# How far can an axial load shift a quartz tine?

A tine clamped at both ends is tuned by axial force. This guide derives an upper bound on its lowest frequency that is linear in the force for $\omega_1^2$, then uses it in both directions: from force to frequency, and from frequency back to force. At each **Predict** prompt, write your answer before reading on.

## The problem

A double-ended tuning fork is cut from alpha-quartz. Its two identical tines lie along the crystal's $c$ axis and vibrate in antiphase. An axial force $F$, positive in tension, is shared equally, so each tine carries $N=F/2$.

| Quantity | Value |
|---|---|
| tine length $L$ | 3 mm |
| width $h$, along the vibration | 100 µm |
| thickness $b$, across the vibration | 150 µm |
| force magnitude $\lvert F\rvert$ | 1 N |
| lattice constants $a$, $c$ | 4.9137 Å, 5.4047 Å |
| SiO₂ formula units per hexagonal cell | 3 |
| mass of one formula unit | 60.084 amu |
| $C_{11}$, $C_{12}$ | 86.79 GPa, 6.986 GPa |
| $C_{13}$, $C_{33}$ | 11.75 GPa, 105.49 GPa |

The lattice constants (Sutter 2016) and elastic constants (Xie 2023) are compiled values at 298 K.

1. Bound the lowest frequency from above for tension and for compression of the stated magnitude.
2. Compare the bounds with the solution of the loaded beam equation.
3. In another load state the fork reads 75 kHz. What is the smallest force compatible with this reading?

**Premises.** Each tine is a uniform Euler–Bernoulli beam with immovable clamps. Damping is absent, the vibration is linear, and $N$ stays constant during a cycle. Length, cross-section, density and Young's modulus $E$ are held fixed as the load changes.

## Step 1: remove the units

With mass density $\rho$, area $A=bh$ and second moment $I=bh^3/12$, a vibration $w(x)\cos\omega t$ obeys

$$EI\,w''''-N\,w''=\rho A\,\omega^2 w .$$

Measure position from the middle of the tine, $\xi=x/L$ with $-\tfrac12\le\xi\le\tfrac12$, and define

$$n=\frac{NL^2}{EI},\qquad \lambda=\frac{\rho A L^4\omega^2}{EI}.$$

Both are pure numbers. With primes now denoting $d/d\xi$,

$$w''''-n\,w''=\lambda w,\qquad w=w'=0\ \text{ at }\ \xi=\pm\tfrac12 .$$

> **Predict.** Multiply by $w$ and integrate over the tine. Which integral does the axial load multiply?

Integration by parts removes all boundary terms, because $w$ and $w'$ vanish at the clamps:

$$\lambda=\frac{\int w''^2\,d\xi+n\int w'^2\,d\xi}{\int w^2\,d\xi}\equiv R_n[w].$$

The load multiplies the integral of the squared slope. By Rayleigh's principle, the lowest eigenvalue $\lambda_1(n)$ is the minimum of $R_n[w]$ over all nonzero clamped shapes with finite bending energy.

## Step 2: turn the minimum into a bound

> **Predict.** You know the lowest mode $\phi$ of the unloaded tine. What happens if you insert it into $R_n$ at nonzero load?

It is an admissible shape, so its quotient cannot lie below the minimum:

$$\lambda_1(n)\le R_n[\phi]=\lambda_1(0)+n\,\frac{\int\phi'^2\,d\xi}{\int\phi^2\,d\xi}.$$

This holds for either sign of $n$. Dividing by $\lambda_1(0)$ gives

$$\omega_1^2(N)\le\omega_1^2(0)\left[1+\kappa\frac{NL^2}{EI}\right],\qquad
\kappa=\frac{\int\phi'^2\,d\xi}{\lambda_1(0)\int\phi^2\,d\xi}.$$

There is also a statement about curvature. For each fixed shape, $R_n[w]$ is a straight line in $n$. For $0\le\theta\le1$,

$$R_{\theta n_1+(1-\theta)n_2}[w]=\theta R_{n_1}[w]+(1-\theta)R_{n_2}[w]\ge\theta\lambda_1(n_1)+(1-\theta)\lambda_1(n_2).$$

Minimizing the left side over $w$ shows that $\lambda_1(n)$ is concave. Hence $\omega_1^2$ is a concave function of $N$.

## Step 3: find the modes

Take $|n|<\pi^2$. Since $w'$ vanishes at both ends, Wirtinger's inequality gives $\int w''^2\,d\xi\ge\pi^2\int w'^2\,d\xi$, so every eigenvalue is positive. The even solutions of the beam equation combine $\cosh p\xi$ and $\cos q\xi$, where

$$p^2-q^2=n,\qquad p^2q^2=\lambda,\qquad p,q>0.$$

Zero displacement at the clamps fixes the combination up to a factor:

$$w=\frac{\cosh p\xi}{\cosh(p/2)}-\frac{\cos q\xi}{\cos(q/2)}.$$

> **Predict.** One clamp condition remains. What equation does it give?

Zero slope requires

$$p\tanh\frac p2+q\tan\frac q2=0,\qquad p=\sqrt{q^2+n}.$$

For $q<\pi$ both terms are positive, so there is no root. Between $\pi$ and $2\pi$ the left side increases from $-\infty$ to a positive value, so there is one root.

Odd modes require $p\coth(p/2)=q\cot(q/2)$. For $0<q<2\pi$ the left side exceeds 2 and the right side is below 2, so no odd mode lies there. Because $\lambda=q^2(q^2+n)$ increases with $q$ where it is positive, the even root in $(\pi,2\pi)$ gives the lowest mode.

At zero load $p=q=\beta$, and the condition becomes

$$\tanh\frac\beta2+\tan\frac\beta2=0,\qquad \lambda_1(0)=\beta^4 .$$

Its root in this interval is $\beta=$ 4.7300.

**Why the bound is a tangent.** The left side of the slope condition has a positive derivative with respect to $q$ at the root. The implicit function theorem therefore makes $\lambda_1(n)$ differentiable at $n=0$. A differentiable function that lies below a line and touches it at an interior point shares the line's slope there. The bound is thus the tangent at zero load and gives the correct first-order shift.

## Step 4: evaluate the coefficient

Write $t=\tanh(\beta/2)$, so $\tan(\beta/2)=-t$. The unloaded mode is

$$\phi=\frac{\cosh\beta\xi}{\cosh(\beta/2)}-\frac{\cos\beta\xi}{\cos(\beta/2)}.$$

In $\int\phi^2\,d\xi$, the squared hyperbolic term, the squared cosine term and the cross term contribute, in that order,

$$\left(\frac{1-t^2}{2}+\frac t\beta\right)+\left(\frac{1+t^2}{2}-\frac t\beta\right)+0=1 .$$

> **Predict.** Will the cross term also vanish in the slope integral?

It does not. The same order of terms gives

$$\int\phi'^2\,d\xi=\beta^2\left[\left(\frac t\beta-\frac{1-t^2}{2}\right)+\left(\frac{1+t^2}{2}+\frac t\beta\right)-\frac{4t}{\beta}\right]=\beta t(\beta t-2).$$

Therefore

$$\boxed{\kappa=\frac{t(\beta t-2)}{\beta^3}}$$

and $\kappa=$ 0.02458. This number belongs to the clamped–clamped shape and contains no material constant.

## Step 5: obtain the material inputs

The hexagonal cell has volume $\sqrt3\,a^2c/2$. With $Z$ formula units of mass $m$ per cell,

$$\rho=\frac{2Zm}{\sqrt3\,a^2c},$$

which gives $\rho=$ 2649 kg/m³.

> **Predict.** The tine is stressed along $c$, while its sides are free. Is its Young's modulus equal to $C_{33}$?

The sides can contract, so the transverse strain must be found first. Try equal transverse strains $\varepsilon_t$ and no shear strain. In quartz, $C_{14}$ couples normal strains to shear stress through the difference of the two transverse strains, which is zero here. All shear stresses then vanish. Zero transverse stress requires

$$(C_{11}+C_{12})\varepsilon_t+C_{13}\varepsilon_3=0.$$

Substitution into $\sigma_3=2C_{13}\varepsilon_t+C_{33}\varepsilon_3$ gives

$$E=\frac{\sigma_3}{\varepsilon_3}=C_{33}-\frac{2C_{13}^2}{C_{11}+C_{12}}.$$

The result is $E=$ 102.55 GPa, below $C_{33}$.

## Step 6: calculate the frequency bounds

The section has $I=$ 1.25 × 10⁷ µm⁴ and bending stiffness $EI=$ 1.28 × 10⁻⁶ N m². From the definition of $\lambda$,

$$f_0=\frac{\beta^2}{2\pi L^2}\sqrt{\frac{EI}{\rho A}}.$$

The square root has unit m²/s, and division by $L^2$ leaves 1/s. The unloaded frequency is $f_0=$ 71.067 kHz.

Each tine carries $|N|=$ 0.500 N, so $|n|=$ 3.51. This is below $\pi^2$, as Step 3 requires. The bound for either sign is

$$f_1(N)\le f_0\sqrt{1+\kappa n}.$$

> **Predict.** Tension and compression have equal magnitude. Which one shifts the frequency more?

Where $\lambda_1$ is positive, its square root is concave too. Hence $f_1(N)+f_1(-N)\le2f_0$: the drop in compression is at least as large as the rise in tension.

For comparison, solve the slope condition of Step 3 at $\pm|n|$ and use $f_1=f_0\sqrt{\lambda_1}/\beta^2$. The extra digits below compare two results of the same model.

| Load on fork | Tangent bound (kHz) | Loaded beam equation (kHz) | Bound minus solution (Hz) |
|---|---|---|---|
| tension, 1 N | 74.070 | 74.064 | 6.2 |
| compression, 1 N | 67.932 | 67.925 | 7.0 |

Both differences are positive. The tangent overestimates the rise in tension and underestimates the drop in compression.

The tangent bound minus the solution of the loaded beam equation is plotted against the force magnitude $\lvert F\rvert$, for tines of length 3 mm, width 100 µm and thickness 150 µm with the density and Young's modulus of Step 5. Both curves leave zero with no slope, as a tangent requires, and then steepen. At equal force magnitude, the gap is larger in compression than in tension.

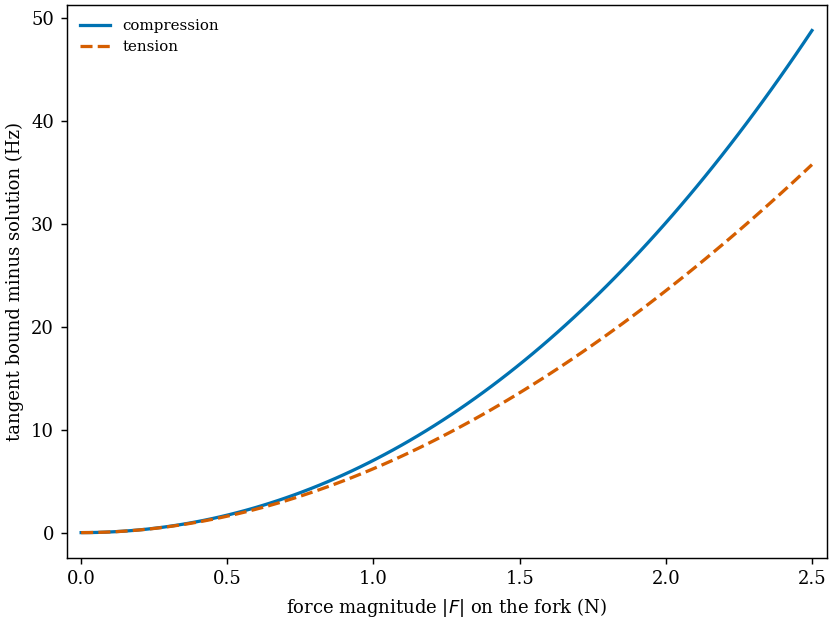

## Step 7: read the sensor backwards

The reading is now $f=$ 75 kHz, with the force unknown.

> **Predict.** The formula bounds frequency from above. Does it bound the inferred force from above or below?

Rearrange the inequality, using $\kappa>0$:

$$N\ge\frac{EI}{\kappa L^2}\left[\left(\frac f{f_0}\right)^2-1\right],\qquad F=2N.$$

The bracket is a pure number and $EI/L^2$ has unit N, so the result is a force. It is a lower bound: $F\ge$ 1.318 N.

Solving the loaded beam equation for the same reading gives $F=$ 1.322 N, above the bound. This solution is unique because $R_n[w]$ increases with $n$ for every nonzero clamped shape, and so does its minimum.

## Answers

1. The lowest frequency is at most 74.070 kHz in tension and at most 67.932 kHz in compression.
2. The loaded beam equation gives 74.064 kHz and 67.925 kHz, both below their bounds.
3. The reading of 75 kHz requires a tension of at least 1.318 N on the fork.